# Why a phonon at zero wavevector acquires a width: electron-phonon scattering of the pair

**Conventions.** Here $\hbar=k_B=1$, so frequencies and temperatures are energies. $N$ is the number of carrier states per energy and unit cell, summed over all pockets. The Matsubara frequencies are $\omega_n=(2n+1)\pi T$ for carriers and $\nu_m=2\pi Tm$ for phonons. The phonon propagator obeys $D^{-1}=D_0^{-1}-\Pi$, with $D_0(\omega)=2\omega_0/(\omega^2-\omega_0^2)$.

**Premises.**

1. The carrier energy $\varepsilon$, measured from the Fermi level, has constant $N$, and its integration limits are taken to $\pm\infty$.
2. The phonon under study has $q=0$ and a real coupling $g_{\mathbf k}$ that depends on the direction of $\mathbf k$ in its pocket. Its Fermi-surface average is $\langle g\rangle=0$.
3. Carriers scatter from a phonon bath in the Migdal approximation. The scattering strength is independent of both carrier momenta and is described by $\alpha^2F(\Omega)$.

## Step 1. Vertex corrections

**Predict:** what does one bath phonon exchanged inside the pair do to the vertex $g_{\mathbf k}$?

The correction contains a sum over $\mathbf k'$ of $g_{\mathbf k'}G(\mathbf k')G(\mathbf k')$. By premise 3, neither the bath line nor $G$ depends on direction. The directional average therefore factors out as $\langle g\rangle=0$. Every ladder correction vanishes in the same way, leaving the dressed bubble

$$\Pi(i\nu_m)=N\langle g^2\rangle\int d\varepsilon\;T\sum_n G(\varepsilon,i\omega_{n+m})\,G(\varepsilon,i\omega_n).$$

## Step 2. The carrier self-energy

Define

$$\lambda_l=\int_0^\infty d\Omega\,\frac{2\Omega\,\alpha^2F(\Omega)}{\Omega^2+\nu_l^2},\qquad \lambda\equiv\lambda_0 .$$

The Migdal self-energy is $\Sigma(i\omega_n)=T\sum_{n'}\lambda_{n-n'}\int d\varepsilon\,G(\varepsilon,i\omega_{n'})$. With symmetric limits the integral is $-i\pi\,\mathrm{sgn}\,\omega_{n'}$. Hence $\Sigma(i\omega_n)=-is(\omega_n)$, where $s$ is odd. For $n\ge0$, terms of opposite sign cancel in pairs and leave

$$s_n\equiv s(\omega_n)=\pi T\sum_{l=-n}^{n}\lambda_l .$$

Thus $G(\varepsilon,i\omega_n)=1/(i\tilde\omega_n-\varepsilon)$ with $\tilde\omega_n=\omega_n+s(\omega_n)$.

## Step 3. The bubble

**Predict:** what is the bubble for $m\ge1$ if the carriers do not scatter?

Partial fractions give $T\sum_nG_0G_0=[f(\varepsilon)-f(\varepsilon)]/(i\nu_m)=0$, where $f$ is the Fermi function. Without scattering, the phonon gets neither a shift nor a width.

We may therefore subtract $G_0G_0$ from the integrand. Since $s$ is bounded, $GG-G_0G_0$ falls as the third power of the distance from the origin of the $(\varepsilon,\omega_n)$ plane. This makes the combined sum and integral absolutely convergent, so the energy integral can be done first.

If both poles lie in the same half-plane, the integral is zero. If $\omega_n<0<\omega_{n+m}$, the residue theorem gives

$$\int d\varepsilon\,G(\varepsilon,i\omega_{n+m})G(\varepsilon,i\omega_n)=\frac{2\pi}{\nu_m+S_n},\qquad S_n=s_{n+m}+s_{-n-1}.$$

The bare product gives $2\pi/\nu_m$. There are $m$ such terms, $n=-m,\dots,-1$, and $2\pi Tm/\nu_m=1$, so

$$\Pi(i\nu_m)=-N\langle g^2\rangle\left[1-\frac1m\sum_{n=-m}^{-1}\frac{\nu_m}{\nu_m+S_n}\right].$$

## Step 4. One memory function for the pair

Let $M$ be the mean of the $S_n$. Expanding $1/(\nu_m+S_n)$ about $S_n=M$, the linear term averages to zero. We drop the terms of second and higher order in $S_n-M$:

$$\Pi(i\nu_m)=-N\langle g^2\rangle\left[1-\frac{\nu_m}{\nu_m+M(i\nu_m)}\right].$$

Both members of the pair contribute the same set $s_0,\dots,s_{m-1}$. Counting how often each $\lambda_l$ occurs gives

$$M(i\nu_m)=\frac2m\sum_{n=0}^{m-1}s_n=2\pi T\left[\lambda_0+\frac2m\sum_{l=1}^{m-1}(m-l)\lambda_l\right].$$

## Step 5. Real frequencies

$M$ is linear in $\alpha^2F$, so it suffices to treat one bath frequency, $\alpha^2F(\Omega')=\tfrac12\lambda\Omega\,\delta(\Omega'-\Omega)$. With $y=\Omega/2\pi T$, we have $\lambda_l=\lambda y^2/(y^2+l^2)$. Use

$$\frac{1}{l^2+y^2}=\frac1{2iy}\left[\frac1{l-iy}-\frac1{l+iy}\right],\qquad \frac{m-l}{l\mp iy}=\frac{m\mp iy}{l\mp iy}-1 .$$

The finite sums are differences of digamma functions $\psi$:

$$M=2\pi T\lambda\left\{1+\frac{y}{im}\Big[(m-iy)\big(\psi(m-iy)-\psi(1-iy)\big)-(m+iy)\big(\psi(m+iy)-\psi(1+iy)\big)\Big]\right\}.$$

This is analytic and bounded for $\mathrm{Re}\,m>0$, so Carlson's theorem makes it the unique continuation within that class. The retarded function follows from $i\nu_m\to\omega+i0$, which means $m\to-i\omega/2\pi T$.

**Predict:** which part of the continued $M$ damps the pair?

Write $M=\Gamma(\omega)-i\omega\lambda(\omega)$ with real $\Gamma(\omega)$ and $\lambda(\omega)$. Since $\nu_m\to-i\omega$, the fraction becomes $\omega/(\omega+iM)$, and

$$\boxed{\Pi(0,\omega)=-N\langle g^2\rangle\left[1-\frac{\omega}{\omega[1+\lambda(\omega)]+i\Gamma(\omega)}\right]}$$

The real part $\Gamma$ supplies the damping.

## Step 6. The scattering rate and its limits

For real $x\neq0$,

$$\mathrm{Im}\,\psi(ix)=\frac1{2x}+\frac\pi2\coth\pi x,\qquad \mathrm{Im}\,\psi(1+ix)=-\frac1{2x}+\frac\pi2\coth\pi x .$$

Insert these into $\mathrm{Re}\,M$. The terms without $\coth$ add to $-2\pi T\lambda$ and cancel the leading $2\pi T\lambda$. Superposing bath frequencies gives

$$\Gamma(\omega)=\frac{\pi}{\omega}\int_0^\infty d\Omega\,\alpha^2F(\Omega)\left[2\omega\coth\frac{\Omega}{2T}-(\omega+\Omega)\coth\frac{\omega+\Omega}{2T}+(\omega-\Omega)\coth\frac{\omega-\Omega}{2T}\right].$$

**Predict:** for $\omega>0$ and $T\to0$, which bath phonons contribute?

Since $x\coth(x/2T)\to|x|$, the bracket becomes $2\omega-(\omega+\Omega)+|\omega-\Omega|$. It equals $2(\omega-\Omega)$ for $\Omega<\omega$ and zero otherwise:

$$\Gamma(\omega)=\frac{2\pi}{\omega}\int_0^{\omega}d\Omega\,(\omega-\Omega)\,\alpha^2F(\Omega)\qquad(T=0).$$

The pair can emit bath phonons whose energy is below $\omega$.

For $T$ far above $\omega$ and all bath frequencies, $\coth x\to1/x$. The last two terms cancel and the first gives $4\omega T/\Omega$. With $\lambda=2\int d\Omega\,\alpha^2F/\Omega$,

$$\Gamma\to2\pi\lambda T,\qquad\text{or, as a rate in ordinary units,}\qquad \frac{2\pi\lambda k_BT}{\hbar}.$$

## Step 7. The phonon linewidth

The phonon pole satisfies $\omega^2=\omega_0^2+2\omega_0\Pi$. To first order in $\Pi$ this is $\omega=\omega_0+\Pi(0,\omega_0)$. The full width at half maximum is therefore $-2\,\mathrm{Im}\,\Pi$:

$$\gamma=2N\langle g^2\rangle\,\frac{\omega_0\Gamma(\omega_0)}{\omega_0^2[1+\lambda(\omega_0)]^2+\Gamma(\omega_0)^2}.$$

**Predict:** does stronger scattering increase $\gamma$?

At fixed $\lambda(\omega_0)$, differentiation with respect to $\Gamma$ shows that $\gamma$ rises while $\Gamma<\omega_0[1+\lambda(\omega_0)]$ and falls beyond that point.

## Illustration: a model of hole-doped monolayer WS₂

The model layer is given the in-plane lattice constant compiled for bulk 2H-WS₂, $a=$ 3.153 Å (listed by arXiv:1605.07067). Its hexagonal cell has area $A_c=\sqrt3a^2/2$. The hole density is set to 5 × 10¹³ cm⁻².

The following parameters are assumed:

- two circular hole pockets, each with one spin state and mass 0.4 $m_e$;
- a coupling $g_{\mathbf k}=\pm g_1\cos\theta$, with opposite signs in the two time-reversed pockets and $g_1=$ 120 meV;
- a phonon energy $\omega_0=$ 45 meV;
- a single bath energy $\Omega=$ 25 meV with $\lambda=$ 0.2.

The angular average of $g_{\mathbf k}$ vanishes, and $\langle g^2\rangle=g_1^2/2$. Counting states in two dimensions gives

$$N=\frac{A_cm^*}{\pi\hbar^2},$$

which is 0.144 eV⁻¹ per cell, so $N\langle g^2\rangle=$ 1.04 meV. The zero-temperature Fermi energy is 299 meV. It exceeds $\omega_0$, $\Omega$ and the thermal energies used below by more than a factor of five. Premise 1 is adopted for this model.

**Predict:** is the pair damped at $T=0$? Since $\omega_0>\Omega$, it is, with $\Gamma=$ 6.98 meV.

At finite temperature, the digamma expression for $M$ gives both $\Gamma$ and $\lambda(\omega_0)$:

| $T$ (K) | $\Gamma(\omega_0)$ (meV) | $\lambda(\omega_0)$ | $\gamma$ (meV) |
|---|---|---|---|
| 100 | 9.56 | 0.119 | 0.339 |
| 300 | 30.5 | 0.0290 | 0.925 |

At the higher temperature, $2\pi\lambda k_BT$ is 32.5 meV, within a tenth of the full $\Gamma$. In both rows $|\Pi|$ is less than a twentieth of $\omega_0$, consistent with the expansion of the pole. The model's $q=0$ linewidth more than doubles between the two temperatures, from 0.339 to 0.925 meV.

The maximum of $\gamma$ moves to lower temperature when $\lambda$ is raised from 0.2 to 0.4, while for $\lambda=$ 0.1 the linewidth still rises at the end of the plotted range. The curves show $\gamma$ against $T$ for these three bath couplings, with $\omega_0=$ 45 meV, $\Omega=$ 25 meV and $N\langle g^2\rangle=$ 1.04 meV held fixed. Beyond each maximum, $\Gamma$ exceeds $\omega_0[1+\lambda(\omega_0)]$ and stronger scattering narrows the phonon, as found in Step 7.

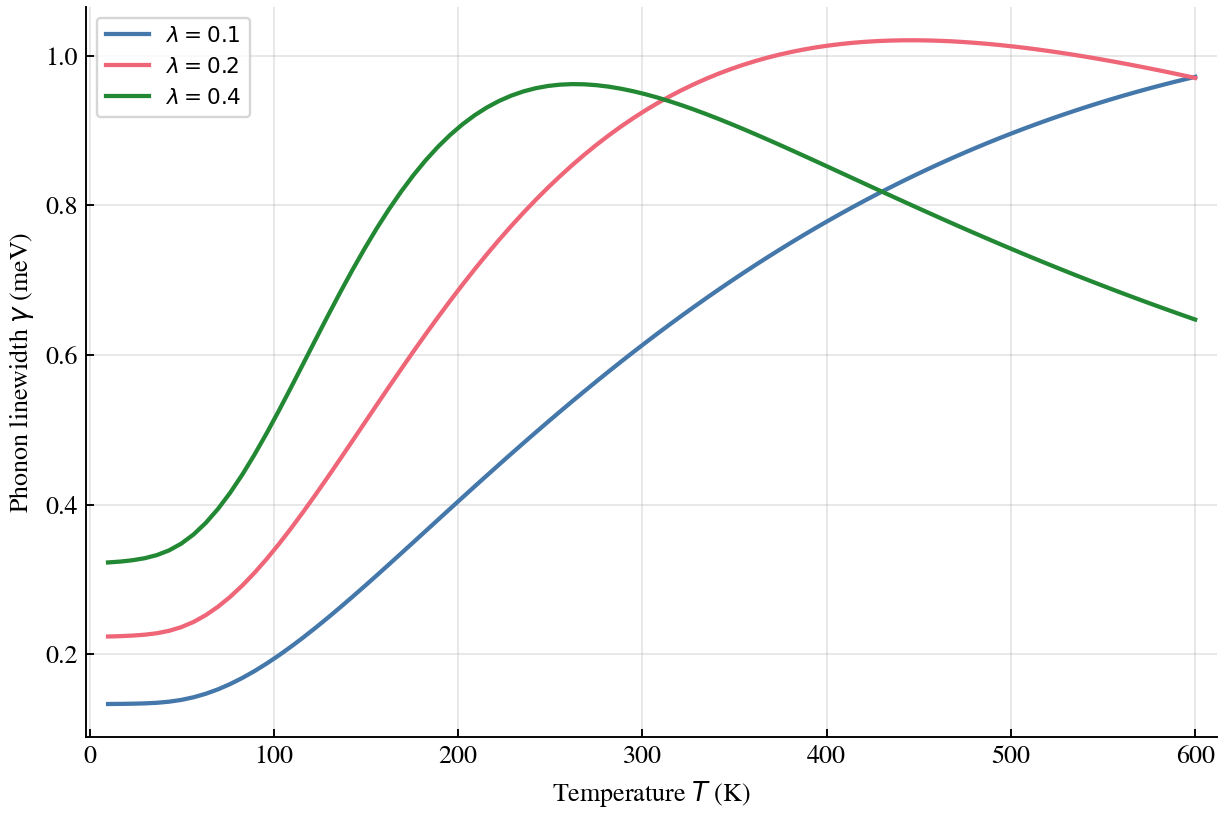

